# Thermal volume limit of a coherently switching ferroelectric bit

A ferroelectric bit is stored in the sign of a polarisation. If the whole cell reverses as one unit, the free-energy barrier that protects the bit is proportional to the cell volume. A required retention time therefore sets a smallest volume. This section derives that volume in terms of the remanent polarisation $P_r$ and the intrinsic coercive field $E_c$.

## Premises and conventions

1. **Coherent switching.** The polarisation is uniform throughout the cell volume $V$ at every stage of reversal. It stays along one axis, so a single signed number $P$ describes the state.
2. **Second-order Landau form.** At the operating temperature $T$ and in a field $E$ along the positive axis, the free energy per volume is
$$
f(P,E)=-\frac a2P^2+\frac b4P^4-EP,\qquad a>0,\quad b>0 .
$$
The coefficients are those at $T$. Surface contributions are left out of the model, so the free energy of the cell is $Vf$.
3. **Storage at zero field.** The electrodes are shorted and compensate the polarisation charge completely. Hence $E=0$ in the cell during storage, including during a thermally activated reversal.
4. **Activated escape.** For a barrier $\Delta G$ larger than $k_BT$, the stored state is lost at a constant rate $1/\tau$, with
$$
\tau=t_0\exp\!\left(\frac{\Delta G}{k_BT}\right).
$$
The time $t_0$ is taken to be independent of $V$.

The intrinsic coercive field $E_c$ is the magnitude of the opposing field at which the stored state of this uniform system ceases to be a local minimum of $f$.

## Remanent polarisation and barrier

At $E=0$ the slope of the free energy is
$$
\frac{\partial f}{\partial P}=-aP+bP^3=-P\,(a-bP^2).
$$
It vanishes at $P=0$ and at $P=\pm\sqrt{a/b}$. The second derivative, $-a+3bP^2$, equals $-a$ at the first point and $2a$ at the other two. The stored states are therefore the two minima $\pm P_r$, with
$$
P_r=\sqrt{\frac ab}.
$$

Since $P$ is a single continuous coordinate, every path from $+P_r$ to $-P_r$ passes through $P=0$. For $0<P<P_r$ the slope is negative, so $f$ rises steadily as $P$ falls from $P_r$ to zero. By the symmetry $f(-P,0)=f(P,0)$, it then falls steadily towards $-P_r$. The top of the barrier is thus at $P=0$, and the barrier density is
$$
\Delta f=f(0,0)-f(P_r,0)
=\frac a2\,\frac ab-\frac b4\,\frac{a^2}{b^2}
=\frac{a^2}{4b}.
$$

## Intrinsic coercive field

In a field, the stationary states satisfy
$$
E=-aP+bP^3 .
$$
Start in the state $+P_r$ and apply a field of growing magnitude in the negative direction. The state remains a local minimum as long as
$$
\frac{\partial^2 f}{\partial P^2}=-a+3bP^2>0 .
$$
Along this branch $dP/dE=1/(-a+3bP^2)>0$, so $P$ decreases as $E$ is made more negative. The curvature reaches zero at
$$
P_m=\sqrt{\frac{a}{3b}}=\frac{P_r}{\sqrt3}.
$$
The corresponding field is
$$
-aP_m+bP_m^3=-aP_m+\frac a3P_m=-\frac{2a}{3}P_m .
$$
This is the least value of $-aP+bP^3$ for $P>0$, because the derivative of that function is negative below $P_m$ and positive above it. For a more negative field no stationary state with $P>0$ remains. Hence
$$
E_c=\frac{2a}{3}\sqrt{\frac{a}{3b}}=\frac{2aP_r}{3\sqrt3}.
$$

## Barrier density in terms of $E_c$ and $P_r$

The product of the two quantities is
$$
E_cP_r=\frac{2a}{3\sqrt3}P_r^2=\frac{2a^2}{3\sqrt3\,b}.
$$
Solving for $a^2/b$ gives
$$
\frac{a^2}{b}=\frac{3\sqrt3}{2}E_cP_r ,
$$
and division by four yields
$$
\boxed{\;\Delta f=\frac{3\sqrt3}{8}\,E_cP_r\;}
$$

The numerical factor has a direct meaning. Let $q=P/P_r$. With $a=3\sqrt3E_c/(2P_r)$ and $b=a/P_r^2$, the stationary-state relation becomes
$$
\frac{E}{E_c}=\frac{3\sqrt3}{2}\,(q^3-q).
$$
The barrier density is the work per volume needed to bring the polarisation from $P_r$ to zero along this curve:
$$
\Delta f=\int_{P_r}^{0}E\,dP
=E_cP_r\,\frac{3\sqrt3}{2}\int_0^1(q-q^3)\,dq
=\frac{3\sqrt3}{8}E_cP_r .
$$
The factor $3\sqrt3/8$ is therefore the average of $|E|/E_c$ between $P=0$ and $P=P_r$. It is less than one because $|E|$ equals $E_c$ at a single point of that interval and is smaller elsewhere.

## Retention and the smallest volume

By the first premise the whole volume crosses the barrier together, so
$$
\Delta G=V\,\Delta f .
$$
Let $S(t)$ be the probability that the bit has not left its stored state by time $t$. A constant escape rate means $dS/dt=-S/\tau$ with $S(0)=1$, and hence
$$
S(t)=e^{-t/\tau}.
$$
The probability density of the escape time is $-dS/dt=e^{-t/\tau}/\tau$. Its mean is
$$
\int_0^\infty \frac{t}{\tau}\,e^{-t/\tau}\,dt=\tau .
$$

Take as retention criterion that this mean time be at least $t_r$, where $t_r>t_0$:
$$
t_0\exp\!\left(\frac{V\Delta f}{k_BT}\right)\ge t_r .
$$
The logarithm is an increasing function, so taking it on both sides preserves the inequality. Division by the positive quantity $\Delta f/(k_BT)$ then gives
$$
\boxed{\;V\ge V_{\min}=\frac{k_BT}{\Delta f}\ln\frac{t_r}{t_0}
=\frac{8\,k_BT\,\ln(t_r/t_0)}{3\sqrt3\,E_cP_r}\;}
$$

At fixed $T$, $E_c$ and $P_r$, a tenfold longer retention time adds the fixed volume $k_BT\ln(10)/\Delta f$.

### A prescribed loss probability

At $V=V_{\min}$ the mean escape time equals $t_r$, and the probability of keeping the bit up to $t_r$ is $S(t_r)=1/e$. A stricter criterion limits the probability of an escape before $t_r$ to $\eta$, with $0<\eta<1-1/e$. It reads
$$
1-e^{-t_r/\tau}\le\eta
\quad\Longleftrightarrow\quad
\tau\ge\frac{t_r}{\Lambda},\qquad \Lambda=-\ln(1-\eta).
$$
The required mean time has changed from $t_r$ to $t_r/\Lambda$. The same steps as before therefore give
$$
V\ge V_\eta=\frac{8\,k_BT}{3\sqrt3\,E_cP_r}\,
\ln\frac{t_r}{\Lambda t_0}.
$$
For the stated range of $\eta$ one has $0<\Lambda<1$, so $V_\eta>V_{\min}$.

## Numerical illustration: a ferroelectric memory-oxide cell

Consider a model ferroelectric memory-oxide nanocell at 300 K that obeys the four premises. Its assumed parameters are an intrinsic coercive field of 0.1 V/nm, a remanent polarisation of 0.2 C/m² and an escape prefactor $t_0$ of 10⁻¹² s. The required retention time is 3 × 10⁸ s.

The barrier density follows from $E_c$ and $P_r$:
$$
\Delta f=\frac{3\sqrt3}{8}E_cP_r ,
$$
which is 1.30 × 10⁷ J/m³. The logarithm $\ln(t_r/t_0)$ is 47.2, so the barrier required for the whole cell is 1.22 eV. This exceeds $k_BT$, as the escape law requires. Dividing the required barrier by the barrier density gives

$$
V_{\min}=\frac{k_BT\ln(t_r/t_0)}{\Delta f},
$$

or 15.0 nm³. For a square cell with a film thickness of 5 nm, the corresponding side length $\sqrt{V_{\min}/d}$ is 1.73 nm. Each tenfold increase in retention time adds 0.734 nm³ to the volume.

If the probability of an escape within the retention time is instead limited to 10⁻⁶, the smallest volume becomes 19.4 nm³, and the side length at the same thickness becomes 1.97 nm. These volumes are results for the model cell with its assumed parameters.

The cell volume $V$ is varied in the figure, which shows the probability of an escape within the retention time $t_r$ of 3 × 10⁸ s, with $T$ = 300 K, $E_c$ = 0.1 V/nm, $P_r$ = 0.2 C/m² and $t_0$ = 10⁻¹² s held fixed. Well below $V_{\min}$ the loss of the bit is almost certain, and at $V_{\min}$ its probability is still $1-1/e$. Above $V_{\min}$ the probability soon falls almost exponentially with volume, and it reaches the prescribed 10⁻⁶ at $V_\eta$.

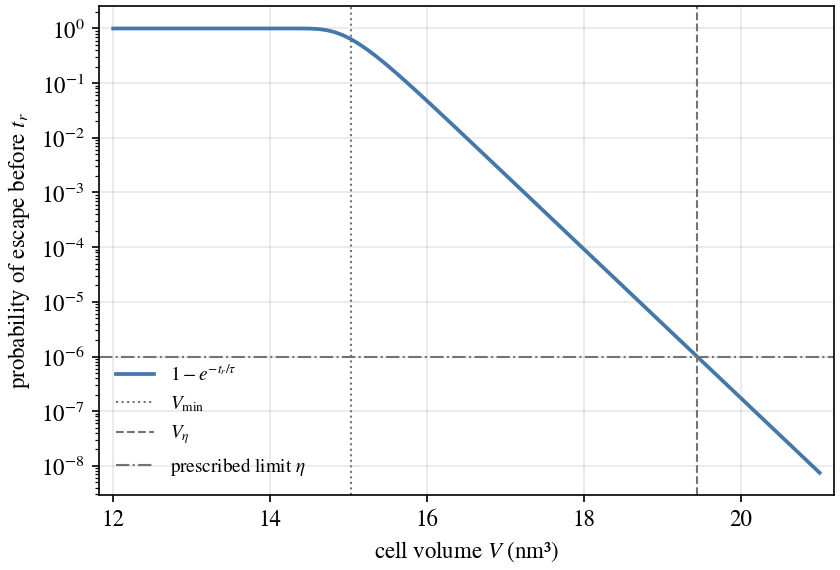

